\section*{Premises and conventions}

I want the power that a powder sends into unit length of one Debye--Scherrer ring, with its prefactor, and from it the relative intensities of the lines. I work in SI units and use six premises.

\begin{enumerate}
\item The incident beam is a plane wave of wavelength $\lambda$ and intensity $I_0$ (power per unit area at the sample), travelling along $z$. It is an incoherent mixture of linear polarisations along $x$ and $y$, with intensity fractions $w_x+w_y=1$.
\item The scattering is kinematic: a wave is scattered once and is neither attenuated nor refracted. Electrons scatter as free charges, and each atom carries a spherical electron density rigidly with it.
\item The atoms vibrate harmonically and isotropically about their sites. The line is the elastic scattering, given by the square of the thermally averaged amplitude. I count the remainder as background.
\item The powder consists of identical crystallites of total volume $V_s$, whose scattered powers add. Each is a block of $N=N_1N_2N_3$ unit cells of volume $V$, and I keep the leading term for large $N_1$, $N_2$, $N_3$.
\item The orientations of the crystallites are uniformly distributed, and I calculate the mean over this distribution.
\item The detector lies in the far field, at a distance $D$ from which the sample counts as a point. Lengths along a ring are measured on the sphere of radius $D$ about the sample.
\end{enumerate}

The incident wave is $\exp(i\mathbf k\cdot\mathbf r-i\omega t)$ with $k=2\pi/\lambda$. The scattered wave vector is $\mathbf k'=k\hat{\mathbf s}$, where
\begin{equation}
\hat{\mathbf s}=(\sin\psi\cos\varphi,\ \sin\psi\sin\varphi,\ \cos\psi).
\end{equation}
Here $\psi$ is the scattering angle and $\varphi$ the azimuth about the beam. The scattering vector and its length are
\begin{equation}
\mathbf q=\mathbf k'-\mathbf k,\qquad q=2k\sin(\psi/2).
\label{eq:q}
\end{equation}
The cell edges $\mathbf a_i$ and the reciprocal vectors $\mathbf b_j$ obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. The reciprocal cell therefore has volume $(2\pi)^3/V$, and its lattice points are $\mathbf G=h_1\mathbf b_1+h_2\mathbf b_2+h_3\mathbf b_3$ with integer $h_j$.

\section*{One electron: the polarisation term}

A field $E_0\hat{\mathbf e}$ gives an electron the acceleration $-eE_0\hat{\mathbf e}/m_e$. By the dipole radiation formula for a nonrelativistic charge, the field radiated to the detector has the amplitude
\begin{equation}
\mathbf E'=\frac{r_eE_0}{D}\,\hat{\mathbf s}\times(\hat{\mathbf s}\times\hat{\mathbf e}),\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.
\end{equation}
The double cross product equals $\hat{\mathbf s}(\hat{\mathbf s}\cdot\hat{\mathbf e})-\hat{\mathbf e}$, and its square is $1-(\hat{\mathbf s}\cdot\hat{\mathbf e})^2$. The two incident polarisations are incoherent, so I add their intensities with the weights $w_x$ and $w_y$. The cross-section of one electron is then $d\sigma/d\Omega=r_e^2p$, with
\begin{equation}
p(\psi,\varphi)=1-\sin^2\psi\,\bigl(w_x\cos^2\varphi+w_y\sin^2\varphi\bigr).
\label{eq:p}
\end{equation}
A field perpendicular to the plane of $\mathbf k$ and $\mathbf k'$ has $p=1$, and a field in that plane has $p=\cos^2\psi$. For an unpolarised beam $w_x=w_y=1/2$, the azimuth drops out, and
\begin{equation}
p_0(\psi)=\frac{1+\cos^2\psi}{2}.
\label{eq:p0}
\end{equation}

\section*{One crystallite}

An electron at $\mathbf r$ is driven with the phase $\mathbf k\cdot\mathbf r$, and the path to the detector adds $-\mathbf k'\cdot\mathbf r$. Its wave thus carries the factor $\exp(-i\mathbf q\cdot\mathbf r)$. Integrating this factor over the spherical electron density $\rho_j$ of atom $j$ gives the real form factor
\begin{equation}
f_j(q)=\int_0^\infty 4\pi r^2\rho_j(r)\,\frac{\sin qr}{qr}\,dr .
\label{eq:f}
\end{equation}
The atom sits at $\mathbf R+\mathbf r_j+\mathbf u$, where $\mathbf R$ is a lattice vector, $\mathbf r_j$ its site in the cell and $\mathbf u$ its thermal displacement. In a harmonic crystal in thermal equilibrium $\mathbf u$ is Gaussian with zero mean. With $\langle u_j^2\rangle$ the variance of one Cartesian component, the mean of $\exp(-i\mathbf q\cdot\mathbf u)$ is $\exp(-q^2\langle u_j^2\rangle/2)$. The averaged amplitude of the crystallite, in units of that of one electron, then factorises into $F(\mathbf q)S(\mathbf q)$, where
\begin{equation}
F(\mathbf q)=\sum_j f_j(q)\,\mathrm e^{-q^2\langle u_j^2\rangle/2}\,\mathrm e^{-i\mathbf q\cdot\mathbf r_j},\qquad
S(\mathbf q)=\sum_{\mathbf R}\mathrm e^{-i\mathbf q\cdot\mathbf R}.
\label{eq:F}
\end{equation}
The elastic cross-section is $r_e^2\,p\,|F|^2|S|^2$.

To evaluate the lattice sum I write $\mathbf q=x_1\mathbf b_1+x_2\mathbf b_2+x_3\mathbf b_3$. Then $S$ is a product of three geometric series, and
\begin{equation}
|S|^2=\prod_{j=1}^3\frac{\sin^2\pi N_jx_j}{\sin^2\pi x_j}.
\end{equation}
Each factor has period 1 and equals the double sum of $\exp[-2\pi i(n-n')x_j]$ over $n,n'=0,\dots,N_j-1$. On integration over a period the terms with $n\ne n'$ vanish, so the integral is $N_j$. Farther than a fixed distance $\eta$ from the nearest integer, the factor is at most $1/\sin^2\pi\eta$. The share of the integral that lies there is therefore at most $1/(N_j\sin^2\pi\eta)$, which tends to zero as $N_j$ grows. Under an integral with a continuous weight, each factor thus acts as $N_j$ times a row of unit delta functions at the integers.

Since $d^3q=[(2\pi)^3/V]\,dx_1dx_2dx_3$, the product acts as $N(2\pi)^3/V$ times a delta function at each $\mathbf G$. With the crystallite volume $v=NV$ I obtain
\begin{equation}
\frac{d\sigma}{d\Omega}=r_e^2\,p\,\frac{(2\pi)^3v}{V^2}\sum_{\mathbf G}|F(\mathbf G)|^2\,\delta^3(\mathbf q-\mathbf G).
\label{eq:cryst}
\end{equation}
One power of $1/V$ counts the cells in the crystallite, and the other comes from the volume of the reciprocal cell. I shall integrate this expression over the direction of observation and over orientation, which together sweep $\mathbf q-\mathbf G$ through a three-dimensional neighbourhood of zero, as the delta function requires.

\section*{The single-crystal factor}

I fix one vector $\mathbf G$ with $0<G<2k$. Let $\gamma$ be the glancing angle between the beam and the lattice planes normal to $\mathbf G$, so that $\mathbf k\cdot\mathbf G=-kG\sin\gamma$ with $-\pi/2\le\gamma\le\pi/2$. The delta function in \eqref{eq:cryst} requires $\mathbf k'$ to equal $\mathbf K=\mathbf k+\mathbf G$, whose length is
\begin{equation}
K(\gamma)=\sqrt{k^2+G^2-2kG\sin\gamma}.
\end{equation}
In spherical coordinates $\delta^3(\mathbf k'-\mathbf K)$ is the radial delta function $\delta(k-K)/k^2$ times a delta function of direction. Integration over the direction of $\mathbf k'$ removes the latter:
\begin{equation}
\int\delta^3(\mathbf k'-\mathbf K)\,d\Omega=\frac{\delta\bigl(K(\gamma)-k\bigr)}{k^2}.
\label{eq:radial}
\end{equation}
The argument vanishes at $\gamma=\theta$, where
\begin{equation}
\sin\theta=\frac{G}{2k}=\frac{\lambda}{2d},\qquad d=\frac{2\pi}{G}.
\label{eq:bragg}
\end{equation}
This is Bragg's law, and my restriction on $G$ means $0<\theta<\pi/2$. Setting $q=G$ in \eqref{eq:q} shows that the scattered ray leaves at $\psi=2\theta$. Because $\mathbf k$ has no component across the beam, the ray has the same azimuth $\varphi$ as $\mathbf G$.

To turn \eqref{eq:radial} into a delta function of $\gamma$ I need the slope at the root. With $K=k$ and $G=2k\sin\theta$ it is
\begin{equation}
\left.\frac{dK}{d\gamma}\right|_{\gamma=\theta}=-G\cos\theta=-k\sin2\theta ,
\end{equation}
which is nonzero in the stated range. The right side of \eqref{eq:radial} is therefore $\delta(\gamma-\theta)/(k^3\sin2\theta)$. Using $(2\pi/k)^3=\lambda^3$, I find the cross-section of the crystallite for this reflection:
\begin{equation}
\sigma_{\mathbf G}=v\,Q\,\delta(\gamma-\theta),\qquad
Q=\frac{r_e^2\,|F|^2\lambda^3}{V^2}\,\frac{p(2\theta,\varphi)}{\sin2\theta}.
\label{eq:Q}
\end{equation}
Thus $Q$ is the cross-section per unit volume, integrated over the glancing angle. The factor $1/\sin2\theta$ measures how slowly the reciprocal lattice point crosses the sphere $K=k$ as the crystallite turns.

\section*{The orientation fraction}

By premise 5 the direction of $\mathbf G$ is uniform on the unit sphere. Its polar angle from the beam is $\pi/2+\gamma$, so the element of solid angle is $\cos\gamma\,d\gamma\,d\varphi$. The fraction of crystallites with $\mathbf G$ in this element is
\begin{equation}
dw=\frac{\cos\gamma}{4\pi}\,d\gamma\,d\varphi .
\end{equation}
Each of them scatters the power $I_0\sigma_{\mathbf G}$, and there are $V_s/v$ crystallites in all. I multiply these three quantities and integrate over $\gamma$. The delta function sets $\cos\gamma=\cos\theta$ and the crystallite volume cancels, which leaves $I_0V_sQ\cos\theta/(4\pi)$ per unit azimuth.

Every reciprocal lattice vector of the same length feeds the same cone $\psi=2\theta$ and has the same distribution of directions. Vectors related by the point symmetry of the crystal have equal $|F|$. So do $\mathbf G$ and $-\mathbf G$, because real $f_j$ in \eqref{eq:F} give $F(-\mathbf G)=F(\mathbf G)^*$. I define the multiplicity $m$ as the number of vectors in such a family, counting $\mathbf G$ and $-\mathbf G$ separately. The power per unit azimuth is then
\begin{equation}
\frac{dP}{d\varphi}=I_0V_s\,m\,Q\,\frac{\cos\theta}{4\pi}.
\label{eq:dPdphi}
\end{equation}
If several families share one length, $m|F|^2$ stands for the sum over them.

The mean of \eqref{eq:p} over $\varphi$ is $p_0$ for any $w_x$ and $w_y$, since $\cos^2\varphi$ and $\sin^2\varphi$ both average to $1/2$. The power in the whole ring is consequently
\begin{equation}
P=\frac{I_0V_s\,r_e^2\,m|F|^2\lambda^3}{8V^2}\,\frac{1+\cos^22\theta}{\sin\theta}.
\end{equation}

\section*{The ring factor and the result}

The cone meets the detector sphere in a circle of radius $D\sin2\theta$. An azimuthal interval $d\varphi$ covers the arc $dl=D\sin2\theta\,d\varphi$, so the power per unit length is
\begin{equation}
P'=\frac{dP}{dl}=\frac{I_0V_s\,r_e^2\,m|F|^2\lambda^3}{4\pi DV^2}\;p\;
\frac{1}{\sin2\theta}\cdot\cos\theta\cdot\frac{1}{\sin2\theta}.
\end{equation}
The last three factors come, in order, from the single crystal, the orientation fraction and the ring. Since $\sin^22\theta=4\sin^2\theta\cos^2\theta$, their product is $1/(4\sin^2\theta\cos\theta)$, and
\begin{equation}
P'=\frac{I_0V_s\,r_e^2}{16\pi D}\,\frac{m|F|^2\lambda^3}{V^2}\,\frac{p(2\theta,\varphi)}{\sin^2\theta\cos\theta}.
\label{eq:general}
\end{equation}
For an unpolarised beam I insert \eqref{eq:p0} and arrive at
\begin{equation}
\boxed{\,P'=\frac{I_0V_s\,r_e^2}{32\pi D}\,\frac{m|F|^2\lambda^3}{V^2}\,L(\theta),\qquad
L(\theta)=\frac{1+\cos^22\theta}{\sin^2\theta\cos\theta}\,}
\label{eq:result}
\end{equation}
I call $L$ the Lorentz-polarisation factor. The result holds under premises 1 to 6 for $0<\theta<\pi/2$. At fixed wavelength, sample and distance, the lines stand in the ratios of $m|F|^2L$.

The factor $L$ grows without bound towards both ends of this range. With $y=\cos^2\theta$ its derivative is
\begin{equation}
\frac{dL}{d\cos\theta}=-\frac{2\,(2y^3-4y^2-y+1)}{y\,(1-y)^2}.
\end{equation}
The cubic changes sign in each of the intervals $(-1,0)$, $(0,1)$ and $(1,3)$, so it has one root between 0 and 1. Hence $L$ falls to a single minimum, at $2\theta=98.4^\circ$, and rises beyond it.

\section*{A check with the integrations reversed}

I now average over orientation first. The average of $\delta^3(\mathbf q-\mathbf G)$ over the directions of $\mathbf G$ is isotropic, is concentrated on the sphere $q=G$ and has unit integral, so it equals $\delta(q-G)/(4\pi G^2)$. From \eqref{eq:cryst} the powder scatters into one line
\begin{equation}
\frac{dP}{d\Omega}=I_0V_s\,r_e^2\,p\,m|F|^2\,\frac{(2\pi)^3}{V^2}\,\frac{\delta(q-G)}{4\pi G^2}.
\end{equation}
An element of the detector sphere has area $D\,d\psi\,dl$ and subtends $d\Omega=d\psi\,dl/D$. At the line, \eqref{eq:q} gives $dq/d\psi=k\cos\theta$, and $G^2=4k^2\sin^2\theta$. Therefore
\begin{equation}
P'=\frac1D\int\frac{dP}{d\Omega}\,d\psi
=\frac{I_0V_s\,r_e^2\,p\,m|F|^2}{DV^2}\,\frac{(2\pi)^3}{16\pi k^3\sin^2\theta\cos\theta},
\end{equation}
which is \eqref{eq:general} again. This form also identifies $P'$ with the area under a line. A slit of fixed small length $\Delta l$ along the ring and angular width $\Delta\psi$ collects a power whose integral over a scan in $\psi$ is $P'\,\Delta l\,\Delta\psi$.

\section*{A mosaic monochromator}

I place a monochromator with Bragg angle $\theta_M$ between an unpolarised source and the sample, with $xz$ as its scattering plane. I take it to be ideally mosaic: its blocks scatter kinematically and their powers add. By \eqref{eq:Q} it then reflects each polarisation in proportion to the corresponding $p$. That is 1 for the field along $y$ and $\cos^22\theta_M$ for the field in the plane, which emerges along $x$. The two components were incoherent before the reflection and remain so. With $I_0$ still the intensity at the sample, the fractions are
\begin{equation}
w_x=\frac{\cos^22\theta_M}{1+\cos^22\theta_M},\qquad w_y=\frac{1}{1+\cos^22\theta_M}.
\end{equation}
When the sample scatters in the same plane, $\varphi$ is 0 or $\pi$, and \eqref{eq:p} gives $p=1-w_x\sin^22\theta=w_y+w_x\cos^22\theta$. The term to use in \eqref{eq:general} is thus
\begin{equation}
p_M=\frac{1+\cos^22\theta_M\cos^22\theta}{1+\cos^22\theta_M}.
\label{eq:pM}
\end{equation}
It takes the place of $(1+\cos^22\theta)/2$ and reduces to it as $\theta_M\to0$. At $\varphi=\pi/2$ the two weights change places and the numerator becomes $\cos^22\theta_M+\cos^22\theta$, so \eqref{eq:pM} belongs to the coplanar arrangement.

\section*{Neutrons}

For neutrons I take nuclear scattering from unpolarised nuclei, with no magnetic scattering. Each nucleus is a point scatterer with the amplitude $-b_j$, where $b_j$ is the coherent scattering length, taken as real. This amplitude does not depend on direction or on the neutron spin, so $r_ef_j$ is replaced by $b_j$ and the polarisation term is $p=1$. The lattice sum and the three geometrical factors made no use of the nature of the wave and carry over unchanged. With $I_0$ the neutron flux and $F_{\mathrm n}$ the sum \eqref{eq:F} formed with $b_j$ in place of $f_j$, the number of neutrons per unit time and ring length is
\begin{equation}
P'_{\mathrm n}=\frac{I_0V_s}{16\pi D}\,\frac{m|F_{\mathrm n}|^2\lambda^3}{V^2}\,\frac{1}{\sin^2\theta\cos\theta}.
\label{eq:neutron}
\end{equation}

\section*{Illustration: four lines of a copper model}

I model copper as a face-centred cubic crystal with an assumed lattice parameter $a=3.6$~\AA, and Cu~K$\alpha$ radiation as a single line of assumed wavelength $\lambda=1.54$~\AA. The temperature is $T=300$~K. The intensities that follow are those of this model.

The cubic cell has $V=a^3$ and $G=(2\pi/a)\sqrt{h_1^2+h_2^2+h_3^2}$. Its four atoms, at the origin and at three face centres, give the phase sum
\begin{equation}
1+(-1)^{h_1+h_2}+(-1)^{h_2+h_3}+(-1)^{h_1+h_3}
=\bigl[1+(-1)^{h_1+h_2}\bigr]\bigl[1+(-1)^{h_2+h_3}\bigr].
\end{equation}
This is 4 when the indices are all even or all odd, and zero otherwise. The first four lines are therefore 111, 200, 220 and 311, each with
\begin{equation}
|F|^2=16f^2(G)\,\mathrm e^{-G^2\langle u^2\rangle}.
\end{equation}
Counting the permutations and sign changes of the indices gives $m=8$, 6, 12 and 24.

For the atom I assume four shells, $n=1,\dots,4$, holding $Z_n=2$, 8, 18 and 1 electrons, with the radial distribution
\begin{equation}
4\pi r^2\rho(r)=\sum_nZ_n\,\frac{(2\zeta_n)^{2n+1}}{(2n)!}\,r^{2n}\,\mathrm e^{-2\zeta_nr}.
\end{equation}
The assumed exponents are $\zeta_na_0=28$, 12, 4 and 1.5, where $a_0$ is the Bohr radius. In \eqref{eq:f} I need the integral of $r^{2n-1}\mathrm e^{-2\zeta_nr}\sin qr$, which is the imaginary part of $(2n-1)!/(2\zeta_n-iq)^{2n}$. This gives
\begin{equation}
f(q)=\sum_nZ_n\,\frac{\sin(2n\arctan t_n)}{2n\,t_n\,(1+t_n^2)^n},\qquad t_n=\frac{q}{2\zeta_n}.
\end{equation}

For the vibrations I use the Debye model. In a cubic crystal with one atom of mass $M_a$ per primitive cell, $\langle u^2\rangle$ is the mean over the modes of the oscillator variance $(\hbar/2M_a\omega)\coth(\hbar\omega/2k_BT)$. I weight this with the normalised spectrum $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta/\hbar$ and substitute $\xi=\hbar\omega/k_BT$:
\begin{equation}
\langle u^2\rangle=\frac{3\hbar^2T^2}{2M_ak_B\Theta^3}\int_0^{\Theta/T}\xi\coth\frac{\xi}{2}\,d\xi .
\end{equation}
With $M_a=63.546$~amu and the compiled Debye temperature of copper, $\Theta=343$~K (listed by Wikipedia), the root-mean-square displacement along one axis is 0.0778~\AA.

For the monochromator I assume a plane spacing of 3.4~\AA, so that $2\theta_M=26.2^\circ$ by \eqref{eq:bragg}. The last three columns of the table give $P'$ relative to the 111 line for three cases: unpolarised X-rays from \eqref{eq:result}, monochromated X-rays from \eqref{eq:general} with \eqref{eq:pM}, and neutrons of the same wavelength from \eqref{eq:neutron}. The scattering length cancels from the neutron ratios.

In all three cases the angular factor $2p/(\sin^2\theta\cos\theta)$ rises steeply towards forward and backward scattering, and the four copper lines lie on the falling branch of $L$, below its minimum at $2\theta=98.4^\circ$. The figure shows this factor for $p=p_0$, where it equals $L$, for $p=p_M$ with $2\theta_M=26.2^\circ$, and for neutrons with $p=1$. The curves merge at both ends and their ratios are largest at a right angle, where the neutron factor is twice $L$ and the monochromated one exceeds $L$ by 11 per cent.

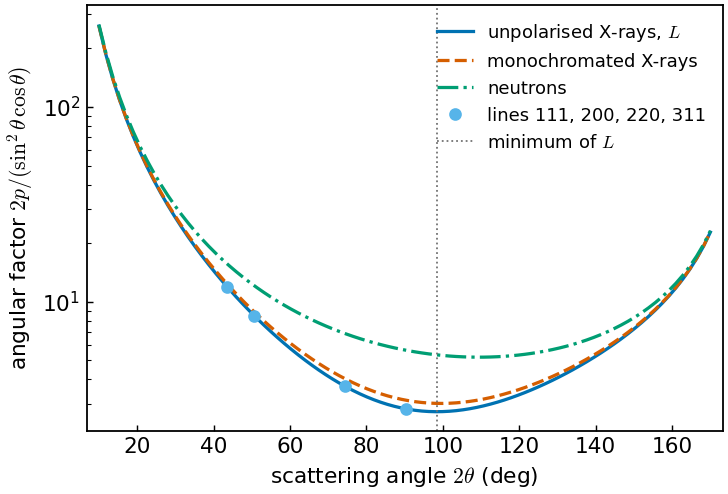

\begin{center}
\begin{tabular}{ccccccccc}
\hline
Line & $m$ & $2\theta$ (deg) & $f$ & $\mathrm e^{-G^2\langle u^2\rangle}$ & $L$ & Unpolarised & Monochromated & Neutrons\\
\hline
111 & 8 & 43.5 & 22.1 & 0.946 & 11.97 & 1 & 1 & 1\\
200 & 6 & 50.7 & 20.6 & 0.929 & 8.48 & 0.452 & 0.457 & 0.567\\
220 & 12 & 74.5 & 16.0 & 0.863 & 3.68 & 0.219 & 0.231 & 0.598\\
311 & 24 & 90.4 & 13.6 & 0.817 & 2.82 & 0.230 & 0.247 & 0.930\\
\hline
\end{tabular}
\end{center}

All four lines lie at angles below the minimum of $L$, so $L$ decreases down the table. From 111 to 311 the multiplicity rises by a factor 3, while $L$ is multiplied by 0.235, $f^2$ by 0.377 and the thermal factor by 0.863. The Lorentz-polarisation factor is the strongest of these three reductions, and the four factors together give the ratio 0.230. The monochromator raises this ratio by 7.2 per cent. For neutrons, where neither the form factor nor the polarisation term enters, the ratio of 311 to 111 in the model is 0.930.